# Orthogonality, quadrature and Parseval's relation on the cell grid

## Premises

**Student:** A cell integral involves a function at every point of the cell, while a grid sum involves finitely many values. Under what premises can the two be equal?

**Lecturer:** Start with the geometry. The cell is spanned by linearly independent vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$ and has volume $\Omega=|\mathbf a_1\cdot(\mathbf a_2\times\mathbf a_3)|$. The reciprocal basis is defined by $\mathbf b_\alpha\cdot\mathbf a_\beta=2\pi\delta_{\alpha\beta}$, and the reciprocal lattice vectors are $\mathbf G=\sum_\alpha n_\alpha\mathbf b_\alpha$ with integers $n_\alpha$. Choose positive integers $N_1,N_2,N_3$. The grid consists of the $N=N_1N_2N_3$ points

$$\mathbf r_j=\sum_{\alpha=1}^3\frac{j_\alpha}{N_\alpha}\,\mathbf a_\alpha,\qquad j_\alpha=0,1,\dots,N_\alpha-1,$$

where $j$ stands for the triple $(j_1,j_2,j_3)$.

The function $f$ may be complex. It has the periodicity of the lattice and is given by an absolutely convergent Fourier series,

$$f(\mathbf r)=\sum_{\mathbf G}f_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r},\qquad \sum_{\mathbf G}|f_{\mathbf G}|<\infty .$$

**Student:** Why demand absolute convergence? Square integrability is enough to define the coefficients.

**Lecturer:** Changing a function at the grid points alters none of its integrals, but it alters the grid sum, so we need a premise that fixes point values. Absolute convergence gives uniform convergence by the Weierstrass test. Then $f$ is continuous, and we may reorder the series and integrate it term by term.

Put $\mathbf r=\sum_\alpha x_\alpha\mathbf a_\alpha$, so that $d^3r=\Omega\,dx_1dx_2dx_3$, and write $\mathbf G-\mathbf G'=\sum_\alpha d_\alpha\mathbf b_\alpha$ with integers $d_\alpha$. Then

$$\frac1\Omega\int_\Omega e^{i(\mathbf G-\mathbf G')\cdot\mathbf r}\,d^3r=\prod_{\alpha=1}^3\int_0^1e^{2\pi i d_\alpha x_\alpha}\,dx_\alpha=\delta_{\mathbf G\mathbf G'}. \tag{1}$$

Termwise integration gives $f_{\mathbf G}=\Omega^{-1}\int_\Omega f\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r$. Applied to $f$ and to the product $f^*f$, it also gives

$$\int_\Omega f\,d^3r=\Omega f_{\mathbf 0},\qquad \frac1\Omega\int_\Omega|f|^2\,d^3r=\sum_{\mathbf G}|f_{\mathbf G}|^2. \tag{2}$$

We want the grid counterparts of (1) and (2).

## Discrete orthogonality

**Student:** In a rectangular cell I would split the grid sum into three sums. In an oblique cell the angles should spoil that.

**Lecturer:** The angles drop out through $\mathbf b_\alpha\cdot\mathbf a_\beta=2\pi\delta_{\alpha\beta}$. The phase is $(\mathbf G-\mathbf G')\cdot\mathbf r_j=2\pi\sum_\alpha d_\alpha j_\alpha/N_\alpha$, so for any cell shape

$$\frac1N\sum_je^{i(\mathbf G-\mathbf G')\cdot\mathbf r_j}=\prod_{\alpha=1}^3\left[\frac1{N_\alpha}\sum_{j_\alpha=0}^{N_\alpha-1}z_\alpha^{\,j_\alpha}\right],\qquad z_\alpha=e^{2\pi i d_\alpha/N_\alpha}.$$

If $d_\alpha$ is a multiple of $N_\alpha$, then $z_\alpha=1$ and the bracket equals 1. Otherwise $z_\alpha\ne1$, and the geometric sum is

$$\sum_{j_\alpha=0}^{N_\alpha-1}z_\alpha^{\,j_\alpha}=\frac{1-z_\alpha^{N_\alpha}}{1-z_\alpha}=0,$$

because $z_\alpha^{N_\alpha}=e^{2\pi i d_\alpha}=1$. The product is therefore 1 when all three $d_\alpha$ are multiples of their $N_\alpha$, and zero otherwise. Define the *grid reciprocal vectors*

$$\mathbf K=\sum_\alpha m_\alpha N_\alpha\mathbf b_\alpha,\qquad m_\alpha\ \text{integer}.$$

They form the lattice reciprocal to the *grid lattice*, which is generated by the steps $\mathbf a_\alpha/N_\alpha$. Our result reads

$$\frac1N\sum_je^{i(\mathbf G-\mathbf G')\cdot\mathbf r_j}=\begin{cases}1,&\mathbf G-\mathbf G'\ \text{is a grid reciprocal vector},\\0,&\text{otherwise}.\end{cases} \tag{3}$$

**Student:** That is weaker than (1). Two different plane waves can have overlap 1.

**Lecturer:** Yes. Since $e^{i\mathbf K\cdot\mathbf r_j}=1$, the waves $\mathbf G$ and $\mathbf G+\mathbf K$ have identical samples. To recover orthonormality, keep one representative of each such class. Define the *box* $B$ as the $N$ vectors $\mathbf G$ with

$$-\lfloor N_\alpha/2\rfloor\le n_\alpha\le N_\alpha-1-\lfloor N_\alpha/2\rfloor .$$

Each index runs over $N_\alpha$ consecutive integers. By division with remainder, every reciprocal lattice vector is then a box vector plus a $\mathbf K$ in a unique way. Two box vectors have $|d_\alpha|\le N_\alpha-1$, so their difference cannot be a nonzero $\mathbf K$. Within the box, the right side of (3) is $\delta_{\mathbf G\mathbf G'}$.

## Quadrature

**Student:** But $f$ may have infinitely many components outside the box. Each of them should contaminate the integral.

**Lecturer:** Insert the series into the grid sum, exchange the two sums, and use (3) with $\mathbf G'=\mathbf 0$:

$$\frac\Omega N\sum_jf(\mathbf r_j)=\Omega\sum_{\mathbf G}f_{\mathbf G}\,\frac1N\sum_je^{i\mathbf G\cdot\mathbf r_j}=\Omega\sum_{\mathbf K}f_{\mathbf K}.$$

By (2), the term $\mathbf K=\mathbf 0$ is the integral. Hence

$$\frac\Omega N\sum_jf(\mathbf r_j)=\int_\Omega f\,d^3r+\Omega\sum_{\mathbf K\ne\mathbf 0}f_{\mathbf K}. \tag{4}$$

The last term is the whole quadrature error. **The grid sum is the exact cell integral when $f$ has no component at a nonzero grid reciprocal vector.** Components outside the box that are not at a $\mathbf K$ sum to zero on the grid, whatever their size. In contrast, $\cos(N_1\mathbf b_1\cdot\mathbf r)$ has integral zero but equals 1 at every grid point, so its grid sum is $\Omega$.

**Student:** Then take $\sin(N_1\mathbf b_1\cdot\mathbf r)$. It violates your condition, yet its integral and its grid sum both vanish.

**Lecturer:** Its coefficients at $\pm N_1\mathbf b_1$ cancel in (4). On one fixed grid the condition is thus sufficient without being necessary. Now displace the grid by $\mathbf s$. The function $f(\mathbf r+\mathbf s)$ has coefficients $f_{\mathbf G}e^{i\mathbf G\cdot\mathbf s}$, so

$$\frac\Omega N\sum_jf(\mathbf r_j+\mathbf s)-\int_\Omega f\,d^3r=\Omega\sum_{\mathbf K\ne\mathbf 0}f_{\mathbf K}\,e^{i\mathbf K\cdot\mathbf s}. \tag{5}$$

Suppose this vanishes for every $\mathbf s$. Multiply by $e^{-i\mathbf K'\cdot\mathbf s}$, with $\mathbf K'$ any nonzero grid reciprocal vector, and integrate $\mathbf s$ over the cell. Equation (1) gives $f_{\mathbf K'}=0$. The condition is therefore necessary and sufficient for the grid sum to equal the integral at every placement of the grid.

**Student:** A matrix element has a product as its integrand. How do I check the condition there?

**Lecturer:** Wave vectors add when plane waves are multiplied. Let $K_{\min}$ be the length of the shortest nonzero $\mathbf K$, and let the components of two orbitals $\psi,\phi$ be confined to $|\mathbf G|\le G_c$. By the triangle inequality, those of $\psi^*\phi$ lie within $2G_c$, so the grid gives the overlap integral without error if $2G_c<K_{\min}$. If a local potential $V$ has its components within $2G_c$, those of $\psi^*V\phi$ lie within $4G_c$. For that matrix element, $4G_c<K_{\min}$ suffices.

## Parseval's relation

**Student:** I expect the second relation in (2) to fail on the grid. Let $N_1$ be even and take $f=\cos(\tfrac12N_1\mathbf b_1\cdot\mathbf r)$. It has two coefficients equal to $\tfrac12$, so $\sum|f_{\mathbf G}|^2=\tfrac12$. But its samples are $(-1)^{j_1}$, and their mean square is 1.

**Lecturer:** Your example shows that we must distinguish two kinds of coefficient. Write $f_j=f(\mathbf r_j)$ and define the *discrete* coefficients

$$\tilde f_{\mathbf G}=\frac1N\sum_jf_j\,e^{-i\mathbf G\cdot\mathbf r_j},\qquad\mathbf G\in B. \tag{6}$$

Inserting the Fourier series and applying (3) relates them to the continuum coefficients:

$$\tilde f_{\mathbf G}=\sum_{\mathbf G'}f_{\mathbf G'}\,\frac1N\sum_je^{i(\mathbf G'-\mathbf G)\cdot\mathbf r_j}=\sum_{\mathbf K}f_{\mathbf G+\mathbf K}. \tag{7}$$

This folding of components into the box is called aliasing.

We also need (3) with the roles of points and wave vectors exchanged. The sum of $e^{i\mathbf G\cdot(\mathbf r_j-\mathbf r_{j'})}$ over the box splits into three geometric sums, each with $N_\alpha$ terms and ratio $e^{2\pi i(j_\alpha-j'_\alpha)/N_\alpha}$. As before, such a sum vanishes unless its ratio is 1; the nonzero starting index multiplies it by a phase. Because $|j_\alpha-j'_\alpha|\le N_\alpha-1$, the ratio is 1 just when $j_\alpha=j'_\alpha$, and then every term is 1. Thus

$$\frac1N\sum_{\mathbf G\in B}e^{i\mathbf G\cdot(\mathbf r_j-\mathbf r_{j'})}=\delta_{jj'}. \tag{8}$$

Equations (6) and (8) give the inverse transform $f_j=\sum_{\mathbf G\in B}\tilde f_{\mathbf G}e^{i\mathbf G\cdot\mathbf r_j}$. They also give

$$\sum_{\mathbf G\in B}|\tilde f_{\mathbf G}|^2=\frac1{N^2}\sum_{j,j'}f_j^*f_{j'}\sum_{\mathbf G\in B}e^{i\mathbf G\cdot(\mathbf r_j-\mathbf r_{j'})}=\frac1N\sum_j|f_j|^2. \tag{9}$$

This is **Parseval's relation on the grid**. Its proof used no property of $f$, so it holds for any $N$ complex samples.

In your example, the wave $+\tfrac12N_1\mathbf b_1$ lies outside the box and folds onto $-\tfrac12N_1\mathbf b_1$. By (7), the single nonzero discrete coefficient is $\tfrac12+\tfrac12=1$, and both sides of (9) equal 1.

**Student:** When may I drop the tilde?

**Lecturer:** Suppose that $f_{\mathbf G}=0$ outside the box. Then the terms with $\mathbf K\ne\mathbf 0$ in (7) vanish and $\tilde f_{\mathbf G}=f_{\mathbf G}$. Combining (9) with (2), we obtain for such a function

$$\frac1N\sum_j|f_j|^2=\sum_{\mathbf G\in B}|f_{\mathbf G}|^2=\frac1\Omega\int_\Omega|f|^2\,d^3r. \tag{10}$$

**Student:** But $|f|^2$ can reach beyond the box even when $f$ fits inside. How can the grid integrate it correctly?

**Lecturer:** The components of $|f|^2$ lie at differences of two box vectors, and we showed that no such difference is a nonzero $\mathbf K$. Those outside the box fold onto other box vectors, but none folds onto $\mathbf G=\mathbf 0$. The error term in (4) therefore vanishes.

## A model silicon cell on a $24^3$ grid

**Student:** Then test (4) and (9) on a function that does not fit in the box.

**Lecturer:** Take a model of the primitive fcc cell of Si with an assumed cubic edge $a$ of 5.4 Å:

$$\mathbf a_1=\tfrac a2(0,1,1),\qquad\mathbf a_2=\tfrac a2(1,0,1),\qquad\mathbf a_3=\tfrac a2(1,1,0),$$

$$\mathbf b_1=\tfrac{2\pi}a(-1,1,1),\qquad\mathbf b_2=\tfrac{2\pi}a(1,-1,1),\qquad\mathbf b_3=\tfrac{2\pi}a(1,1,-1).$$

The volume $\Omega=a^3/4$ is 39.37 Å³. With $N_\alpha=24$, the box is $-12\le n_\alpha\le11$. The grid reciprocal vectors are $\mathbf K=(48\pi/a)(u,v,w)$, with integers $u,v,w$ all even or all odd. The eight shortest nonzero ones have $u,v,w=\pm1$, and their length $K_{\min}=48\sqrt3\,\pi/a$ is 48.37 Å⁻¹.

Place Gaussians at the assumed sites $\boldsymbol\tau_1=\mathbf 0$ and $\boldsymbol\tau_2=\tfrac14(\mathbf a_1+\mathbf a_2+\mathbf a_3)$. Each holds an assumed number $Z$ = 4 of electrons and has an assumed width $\sigma$ of 0.1 Å, so the results belong to this model. With $\mathbf R$ running over the crystal lattice, the number density is

$$\rho(\mathbf r)=\frac Z{(2\pi\sigma^2)^{3/2}}\sum_{\mathbf R}\sum_{\nu=1}^2e^{-|\mathbf r-\mathbf R-\boldsymbol\tau_\nu|^2/2\sigma^2}.$$

The sum over $\mathbf R$ turns the cell integral for $\rho_{\mathbf G}$ into a Gaussian integral over all space, which gives

$$\rho_{\mathbf G}=\frac Z\Omega\,e^{-\sigma^2G^2/2}\left(1+e^{-i\mathbf G\cdot\boldsymbol\tau_2}\right). \tag{11}$$

These coefficients are absolutely summable, and the cell integral is $\Omega\rho_{\mathbf 0}=2Z$. Since $\mathbf K\cdot\boldsymbol\tau_2=12\pi(m_1+m_2+m_3)$, the bracket equals 2 at every $\mathbf K$. Equation (4) predicts the grid sum

$$Q=2Z\sum_{\mathbf K}e^{-\sigma^2K^2/2}. \tag{12}$$

**Student:** I want that checked by adding the samples themselves.

**Lecturer:** Both sites are grid points, the second at $j=(6,6,6)$. The vectors $\mathbf r_j-\mathbf R-\boldsymbol\tau_\nu$ therefore cover the grid lattice once for each site. Its points are $\mathbf x=(a/48)(p_1,p_2,p_3)$, with integers $p_\alpha$ of even sum, so

$$Q=\frac\Omega N\,\frac{2Z}{(2\pi\sigma^2)^{3/2}}\sum_{\mathbf x}e^{-x^2/2\sigma^2}. \tag{13}$$

The real-space sum (13) gives 8.0005403 electrons, and the reciprocal-space sum (12) gives 8.0005403. The excess over $2Z$ is 5.40 × 10⁻⁴ electrons. The eight shortest vectors contribute $16Z\,e^{-\sigma^2K_{\min}^2/2}$, which is 98.5 percent of that excess.

**Student:** And the mean square?

**Lecturer:** Completing the square shows that the product of two Gaussians whose centres are a distance $D$ apart carries the factor $e^{-D^2/4\sigma^2}$. Distinct centres have $D\ge\sqrt3\,a/4$, so this factor is at most 4.3 × 10⁻⁶⁰. Dropping those products in the real-space sum leaves

$$\frac1N\sum_j\rho_j^2=\frac{2Z^2}{N(2\pi\sigma^2)^3}\sum_{\mathbf x}e^{-x^2/\sigma^2}. \tag{14}$$

Compare this with the two reciprocal-space sums, in which both sites are kept through the bracket in (11):

| Quantity | Evaluated from | Value in Å⁻⁶ |
|---|---|---|
| $N^{-1}\sum_j\rho_j^2$ | (14) | 18.71390 |
| $\sum_{\mathbf G\in B}\lvert\tilde\rho_{\mathbf G}\rvert^2$ | (7) and (11) | 18.71390 |
| $\sum_{\mathbf G}\lvert\rho_{\mathbf G}\rvert^2$, over all $\mathbf G$ | (11) | 18.24794 |

**Student:** The first two agree, as (9) requires, but they exceed the third by 2.55 percent. Why is that relative error larger than the one in the electron count?

**Lecturer:** By (2), the third entry is the cell average of $\rho^2$, so the difference is the quadrature error of $\rho^2$. With the same products dropped, $\rho^2$ consists of Gaussians of width $\sigma/\sqrt2$, whose coefficients decay more slowly than those of $\rho$. Putting that width into the sum in (12) gives the relative error $\sum_{\mathbf K\ne\mathbf 0}e^{-\sigma^2K^2/4}$, or 2.55 percent. The model density thus obeys the grid relation (9), and it misses the continuum value in (10) by the amount that (4) predicts.

The error term in (4), divided by the integral, is plotted for $\rho$ and $\rho^2$ against the width $\sigma$, with $a$ = 5.4 Å and $N_\alpha$ = 24 held fixed. As the Gaussians widen, the two errors approach the contributions of the eight shortest grid reciprocal vectors, $8e^{-\sigma^2K_{\min}^2/2}$ for $\rho$ and $8e^{-\sigma^2K_{\min}^2/4}$ for $\rho^2$. The exponent for $\rho^2$ is half as large, so its error falls more slowly: at the assumed width of 0.1 Å it is still 2.55 percent, against 0.00675 percent for the electron count.

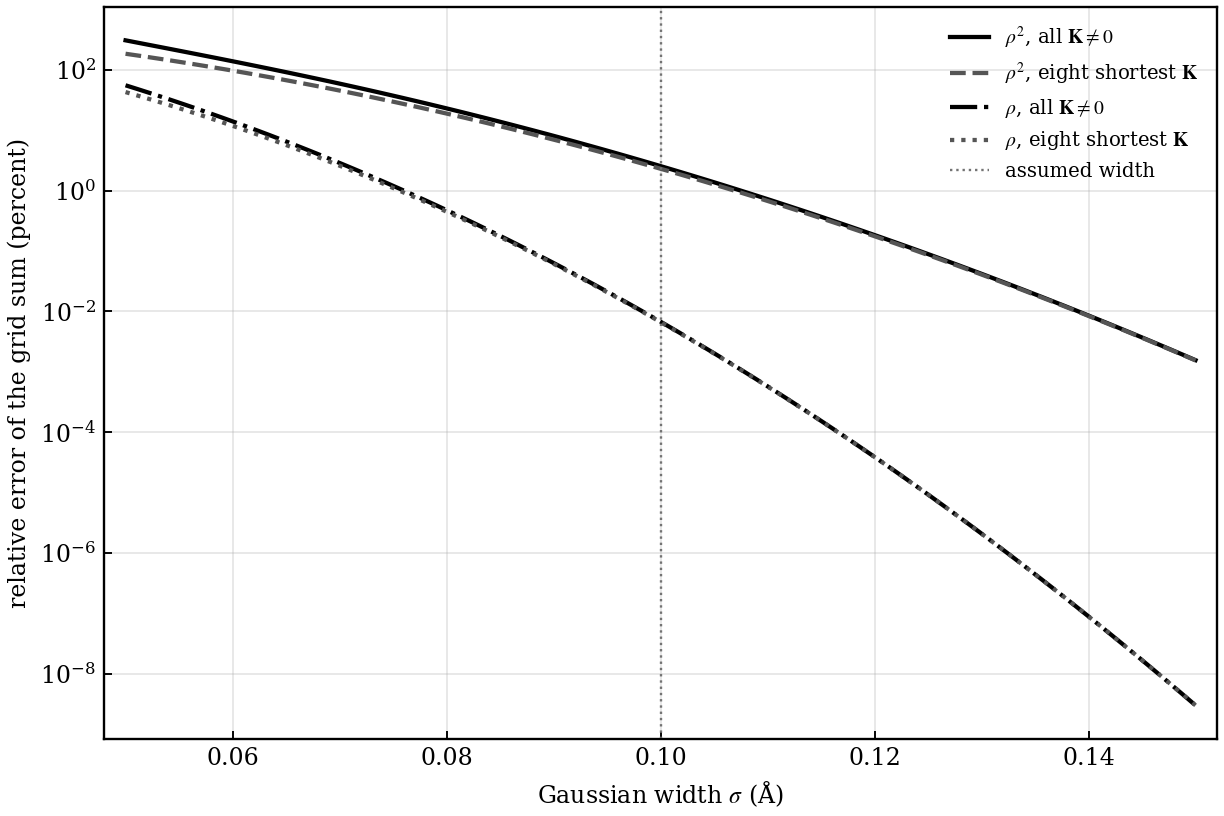

